# Regeneration rate of a DRAM sense latch behind resistive bitline isolation

**The annotated statement.** A latch with net transconductance $g>0$ per side and node capacitance $C_n$ is joined on each side to a bitline of capacitance $C_B$ through a resistance $R$. Its small differential signal grows at the positive root $s$ of

$$R\,C_B C_n\,s^2+(C_B+C_n-gRC_B)\,s-g=0 .$$

The rate rises from $g/(C_B+C_n)$ at $R=0$ towards $g/C_n$ as $R\to\infty$.

The comments below take up its phrases in turn. They use a model system with $C_n=$ 5 fF, $C_B=$ 60 fF and $R=$ 5000 Ω.

## 1. "joined on each side": the circuit

Let $v_1,v_2$ be the latch-node voltages and $u_1,u_2$ the bitline voltages, all measured as deviations from a balanced point at which every node current vanishes. The premises are:

- The two sides are identical, and the latch devices are linear in the deviations.
- Each capacitance is constant and goes to a fixed potential. No capacitance couples the sides.
- Each bitline is one capacitor, and its isolation device is one constant resistor.
- During regeneration no other current enters the four nodes.

A rise of $v_2$ draws current $g_m v_2$ out of node 1, and the output conductance $g_o$ draws $g_o v_1$. Kirchhoff's current law on side 1 gives

$$C_n\dot v_1=-g_m v_2-g_o v_1-\frac{v_1-u_1}{R},\qquad C_B\dot u_1=\frac{v_1-u_1}{R}.$$

Side 2 follows by exchanging the labels 1 and 2.

## 2. "net transconductance": why four nodes reduce to two

Define the differential variables $v=(v_1-v_2)/2$ and $u=(u_1-u_2)/2$. Subtracting the equations of side 2 from those of side 1 and halving gives

$$C_n\dot v=g\,v-\frac{v-u}{R},\qquad C_B\dot u=\frac{v-u}{R},\qquad g=g_m-g_o .$$

The word "net" therefore means that the output conductance has been subtracted. The resistor current is kept separate, so $1/R$ must not be subtracted from $g$ a second time.

The half-sums $(v_1+v_2)/2$ and $(u_1+u_2)/2$ obey the same pair of equations with $g$ replaced by $-(g_m+g_o)$. Their characteristic polynomial is

$$R C_B C_n s^2+\left[C_B+C_n+(g_m+g_o)RC_B\right]s+(g_m+g_o).$$

All its coefficients are positive, so both of its roots have negative real part. The common signal decays, and regeneration is a property of the differential pair $(v,u)$.

For the model take an assumed $g_m=$ 0.12 mA/V and an assumed $g_o=$ 0.02 mA/V. Then $g=$ 0.100 mA/V. All rates below belong to this model.

## 3. "grows at the positive root": the missing determinant

Insert $v=Ve^{st}$ and $u=Ue^{st}$. The two equations become

$$\begin{pmatrix} sC_n-g+1/R & -1/R\\ -1/R & sC_B+1/R\end{pmatrix}\begin{pmatrix}V\\U\end{pmatrix}=0 .$$

A nonzero solution requires a vanishing determinant:

$$(sC_n-g)\,sC_B+\frac{sC_n-g}{R}+\frac{sC_B}{R}+\frac1{R^2}-\frac1{R^2}=0 .$$

The terms in $1/R^2$ cancel. Multiplication by $R$ gives the quadratic of the statement.

For $0<R<\infty$ the product of the roots is $-g/(RC_BC_n)$, which is negative. The roots are therefore real and of opposite sign. With

$$b=C_B+C_n-gRC_B,\qquad D=b^2+4RC_BC_n\,g,$$

they are

$$s_\pm=\frac{-b\pm\sqrt D}{2RC_BC_n}.$$

One differential mode grows at $s_+$, and the other decays at $|s_-|$.

## 4. The smallest model, in numbers

Measure rates in units of $1/(RC_n)$ by writing $s=\lambda/(RC_n)$. Set $\rho=gR$ and $\kappa=C_B/C_n$. The two-node model is then the generalized eigenvalue problem

$$\begin{pmatrix}\rho-1&1\\1&-1\end{pmatrix}\begin{pmatrix}V\\U\end{pmatrix}=\lambda\begin{pmatrix}1&0\\0&\kappa\end{pmatrix}\begin{pmatrix}V\\U\end{pmatrix}.$$

Its characteristic equation and closed solution are

$$\kappa\lambda^2+(1+\kappa-\rho\kappa)\lambda-\rho=0,$$

$$\lambda_\pm=\frac{-(1+\kappa-\rho\kappa)\pm\sqrt{(1+\kappa-\rho\kappa)^2+4\kappa\rho}}{2\kappa}.$$

Here $\rho=$ 0.500 and $\kappa=$ 12. Diagonalising the matrices gives $\lambda_+=$ 0.0643 and $\lambda_-=$ −0.648. Division by $RC_n=$ 25 ps turns these into

- a growth rate $s_+=$ 2.57 ns⁻¹,
- a decaying exponent $s_-=$ −25.9 ns⁻¹.

The general formula of comment 3, evaluated with the dimensional inputs, gives $s_+=$ 2.57 ns⁻¹ and $s_-=$ −25.9 ns⁻¹. The model and the general statement agree because $\kappa\lambda^2+(1+\kappa-\rho\kappa)\lambda-\rho$ is the original quadratic multiplied by $R$, with $s=\lambda/(RC_n)$.

The full four-node matrix adds the two common modes. Its four exponents are −70, −25.9, −1.33 and 2.57 ns⁻¹. The last is $s_+$, and the other three are negative.

## 5. Why one capacitor is too few

The bitline equation gives the voltage ratio in a mode:

$$r=\frac UV=\frac{1}{1+sRC_B}.$$

Adding the two node equations removes the resistor current and leaves $gV=s(C_nV+C_BU)$. Hence

$$s=\frac{g}{C_n+rC_B}=\frac{g}{C_{\rm eff}(s)},\qquad C_{\rm eff}(s)=C_n+\frac{C_B}{1+sRC_B}.$$

The latch thus drives a capacitance that depends on the rate being sought. For the growing mode of the model, $r=$ 0.564 and $C_{\rm eff}=$ 38.9 fF.

Could some fixed capacitance replace the pair? Read the same relation backwards as $g=s\,C_{\rm eff}(s)$. Its derivative is

$$\frac{dg}{ds}=C_n+\frac{C_B}{(1+sRC_B)^2}>0 .$$

So $g$ increases with $s$ from zero without bound, and each $g>0$ has one positive $s$. This is a second proof that the positive root is unique. A larger $g$ brings a larger $s$ and, for $R>0$, a smaller $C_{\rm eff}$. A one-capacitor latch has $s=g/C$ with $C$ independent of $g$, so it cannot reproduce the result over a range of $g$. Two differential states are the minimum.

The factor $1/(1+sRC_B)$ contains a real growth rate. Replacing $s$ by $i\omega$ would describe a sinusoidal drive, which is a different problem.

## 6. "The rate rises": a proof without differentiating the root

For $s>0$ and $0<R<\infty$ the ratio satisfies $0<r<1$. The formula $s=g/(C_n+rC_B)$ then places the rate strictly between the two limits:

$$\frac{g}{C_B+C_n}<s_+<\frac{g}{C_n}.$$

Bounds alone do not prove a steady rise. The conductance matrix of the two-node problem is symmetric and its capacitance matrix is positive definite, so the Rayleigh–Ritz theorem applies:

$$s_+=\max_{(v,u)\neq(0,0)}\frac{g v^2-(v-u)^2/R}{C_nv^2+C_Bu^2}.$$

Take $R_2>R_1$ and insert the maximising vector for $R_1$ into the quotient for $R_2$. Since $r<1$, this vector has $v\ne u$, so the subtracted term becomes smaller and the quotient larger. The maximum for $R_2$ is at least as large as this new value. Therefore $s_+(R_2)>s_+(R_1)$.

The quotient has a direct meaning: the numerator is the power delivered by the latch less the power lost in the resistor, and the denominator is twice the stored energy. A larger $R$ allows the latch voltage to run ahead of the bitline with less loss at a given voltage difference.

For the model, maximising the quotient over $u/v$ gives $u/v=$ 0.564, the ratio found in comment 5.

## 7. "at $R=0$" and "$R\to\infty$": taking the limits safely

At $R=0$ the quadratic term vanishes, and the expression for $s_+$ in comment 3 takes the form $0/0$. Multiplying numerator and denominator by $b+\sqrt D$ gives

$$s_+=\frac{2g}{b+\sqrt D}.$$

At $R=0$ both $b$ and $\sqrt D$ equal $C_B+C_n$, so $s_+=g/(C_B+C_n)=s_0$. The other root runs to $-\infty$ as $R\to0^+$: the difference between the two node voltages relaxes ever faster. Expansion to first order gives

$$s_+=s_0+\frac{s_0^2C_B^2}{C_B+C_n}\,R+O(R^2).$$

For large $R$, write the original form in powers of $1/R$:

$$s_+=\frac{g}{C_n}-\frac{1}{RC_n}+O(R^{-2}).$$

The leading correction is that of a resistor to a fixed potential. The bitline ratio $r$ tends to zero, so to this order the bitline acts as a grounded terminal.

Neither truncated series replaces the root at $R=$ 5000 Ω. The first gives 2.19 ns⁻¹, below the root. The second gives −20 ns⁻¹, which has the wrong sign.

## 8. The linear coefficient may change sign

The coefficient $b$ becomes negative when $R$ exceeds

$$R_*=\frac{C_B+C_n}{gC_B}.$$

This is no threshold for regeneration, because the product of the roots stays negative on both sides of $R_*$. At $R=R_*$ the linear term vanishes, and

$$s_+=\sqrt{\frac{g}{R_*C_BC_n}}=\frac{g}{\sqrt{C_n(C_B+C_n)}} .$$

This is the geometric mean of the two limiting rates. The sign of $b$ thus tells on which side of the geometric mean the rate lies. For the model $R_*=$ 1.08 × 10⁴ Ω. The given resistance is smaller, so its rate lies below the mean.

The isolation resistance $R$ is varied in the plot of the growth rate $s_+$, with $C_n=$ 5 fF, $C_B=$ 60 fF and $g=$ 0.100 mA/V held fixed. The rate rises steadily from near the tied limit $g/(C_B+C_n)$ towards the isolated limit $g/C_n$. It crosses the geometric mean of the two at $R_*$, without any threshold there.

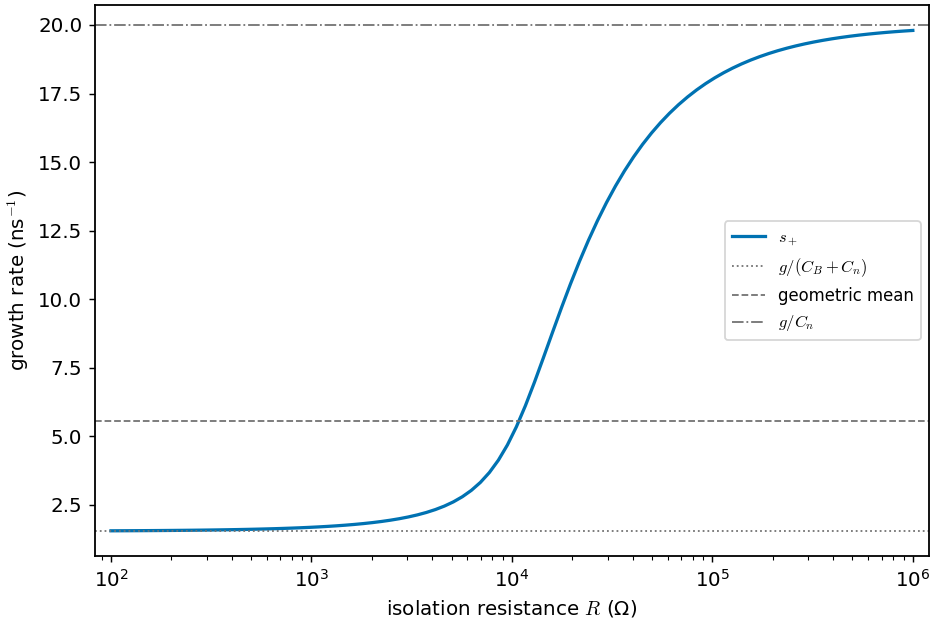

| $R$ (Ω) | $s_+$ (ns⁻¹) | $u/v$ in the growing mode |
|---|---:|---:|
| 0 | 1.54 | 1 |
| 5000 | 2.57 | 0.564 |
| 1.08 × 10⁴ | 5.55 | 0.217 |
| $\to\infty$ | 20 | $\to0$ |

## 9. "grows at": a rate is not yet a delay

Suppose that latch and bitline start at the same differential voltage, $v(0)=u(0)=v_0$. No current then flows through $R$ at $t=0$, so

$$\dot v(0)=\frac{g}{C_n}v_0,\qquad \dot u(0)=0 .$$

For any positive finite $R$ the latch therefore starts with the logarithmic slope $g/C_n$, which belongs to the isolated latch. The slope $s_+$ appears after the second mode has decayed. Fitting the two modes to these initial data gives

$$\frac{v(t)}{v_0}=A e^{s_+t}+(1-A)e^{s_-t},\qquad A=\frac{g/C_n-s_-}{s_+-s_-},$$

$$\frac{u(t)}{v_0}=B e^{s_+t}+(1-B)e^{s_-t},\qquad B=\frac{-s_-}{s_+-s_-}.$$

Since $g/C_n>s_+$, the latch prefactor obeys $A>1$. Since $s_-<0<s_+$, the bitline prefactor obeys $0<B<1$. In the model $A=$ 1.61 and $B=$ 0.910. Their ratio $B/A$ is the mode ratio $r$.

Now require amplification by a factor $M=$ 5, within the linear premises. Solving the two-mode expressions gives these times:

- latch node: 0.440 ns,
- bitline: 0.662 ns,
- both nodes tied together at $R=0$: 1.05 ns.

For the latch, the decaying term at the crossing has a magnitude of 1.4 × 10⁻⁶ times the total signal. Dropping it leaves

$$t_v\simeq\frac{1}{s_+}\ln\frac{M}{A}.$$

Using $\ln M/s_+$ instead would omit the prefactor and give 0.625 ns. The resistor thus shortens the latch time in two ways: it raises the final growth rate, and it lets the latch move first while the bitline lags.

The bitline also reaches the factor $M$ sooner than in the tied circuit, despite its zero initial slope. For this model and this $M$, the larger growth rate outweighs the smaller prefactor $B$.